Clearing depth of a polymer-lined via

PROBLEM

A dilute aqueous oxidizer attacks carbon-rich polymer on the sidewall of a cylindrical via. The model via has these data:

- radius of the bare via wall: a = 2.5 µm
- via depth: H = 60 µm
- polymer thickness: w = 50 nm, on the sidewall only
- oxidizer concentration at the mouth, held constant: C = 10 mol/m³
- oxidizer diffusivity in the liquid: D = 10⁻⁹ m²/s (assumed)
- oxidizer consumed per volume of polymer: N = 2 × 10⁵ mol/m³ (assumed)

(a) How deep is the sidewall cleared after t = 600 s?
(b) How long does it take to clear the full depth H?

Premises: The via starts filled with oxidizer-free water, and the liquid stays at rest. The reaction is instantaneous and its products do not hinder diffusion. The lining is thin (w ≪ a). The reaction zone is treated as a sharp front at depth z, with z ≫ a, and the concentration c depends on depth x alone. This one-dimensional model is started from z = 0 at t = 0. Diffusion is quasi-steady, which is checked at the end.

SOLUTION

Step 1: supply. In the cleared part, c falls linearly from C at the mouth to zero at the front. The oxidizer arriving per unit time is

πa² · D C/z.

Step 2: demand. The lining has a cross-section π[a² − (a − w)²] = π(2aw − w²), which becomes 2πaw for w ≪ a. Advancing the front at speed dz/dt consumes oxidizer at the rate

2πa w N · dz/dt.

Step 3: balance. Equating the two rates gives

2 w N z dz = a D C dt.

Integration from z = 0 at t = 0 gives w N z² = a D C t, so

z = √[a D C t/(w N)].

Step 4: numbers for (a).

a D C t = (2.50 × 10⁻⁶ m)(10⁻⁹ m²/s)(10 mol/m³)(600 s) = 1.50 × 10⁻¹¹ mol

w N = (5.00 × 10⁻⁸ m)(2 × 10⁵ mol/m³) = 0.0100 mol/m²

z² = 1.50 × 10⁻⁹ m², hence z = 38.7 µm.

Step 5: numbers for (b). Setting z = H and solving for time,

t_H = w N H²/(a D C) = 1440 s = 24 min.

Since t_H grows as H², a via twice as deep takes four times as long at the same a, w, C, D and N.

How long does it take to clear the sidewall down to a given depth? The plot shows this time from the quasi-steady formula, with a = 2.5 µm, w = 50 nm, C = 10 mol/m³, D = 10⁻⁹ m²/s and N = 2 × 10⁵ mol/m³ held fixed. The curve steepens with depth: it passes 38.7 µm at 600 s, and reaches the full depth of 60 µm only at 1440 s.

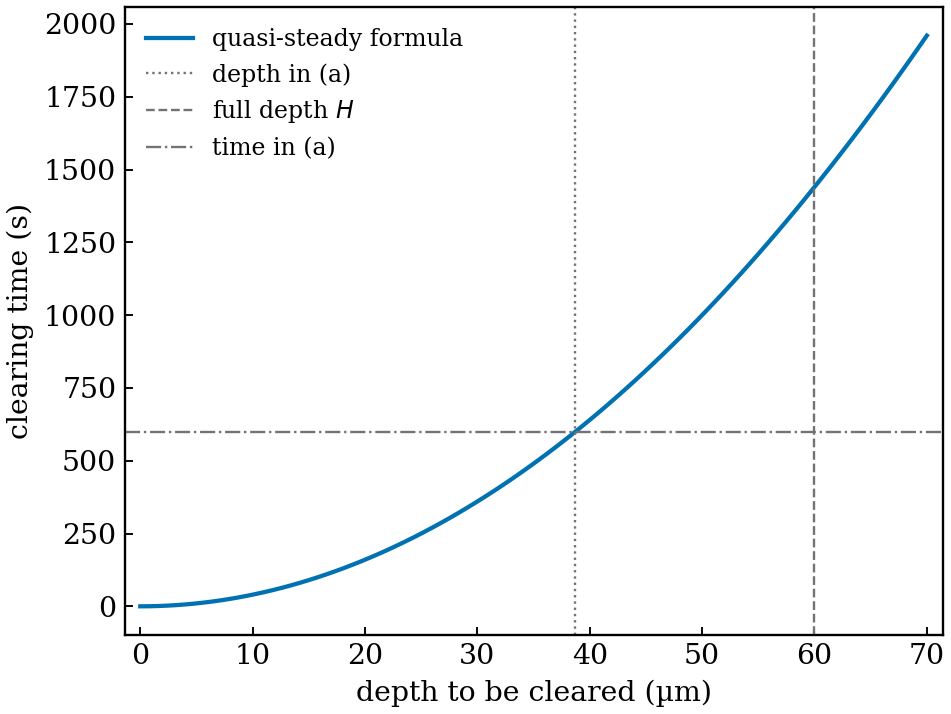

CHECK OF THE PREMISES

The geometric ratios are w/a = 0.0200 and, at the time in (a), a/z = 0.0645.

For the quasi-steady premise, solve the full diffusion equation ∂c/∂t = D ∂²c/∂x² with the same front. The solution is

c = C[1 − erf(x/(2√(Dt)))/erf λ], with z = 2λ√(Dt).

The balance at the front, D C exp(−λ²)/[√(πDt) erf λ] = (2wN/a) dz/dt, then fixes λ:

√π λ exp(λ²) erf λ = aC/(2wN) = 0.00125.

For small λ the left side becomes 2λ², which returns the formula of Step 3. The quasi-steady condition is therefore aC ≪ 2wN. The root here is λ = 0.0250, which gives z = 38.72 µm, against 38.73 µm from the quasi-steady formula.

ANSWER

(a) z = 38.7 µm. (b) t_H = 1440 s. Both values belong to the model with the assumed D and N.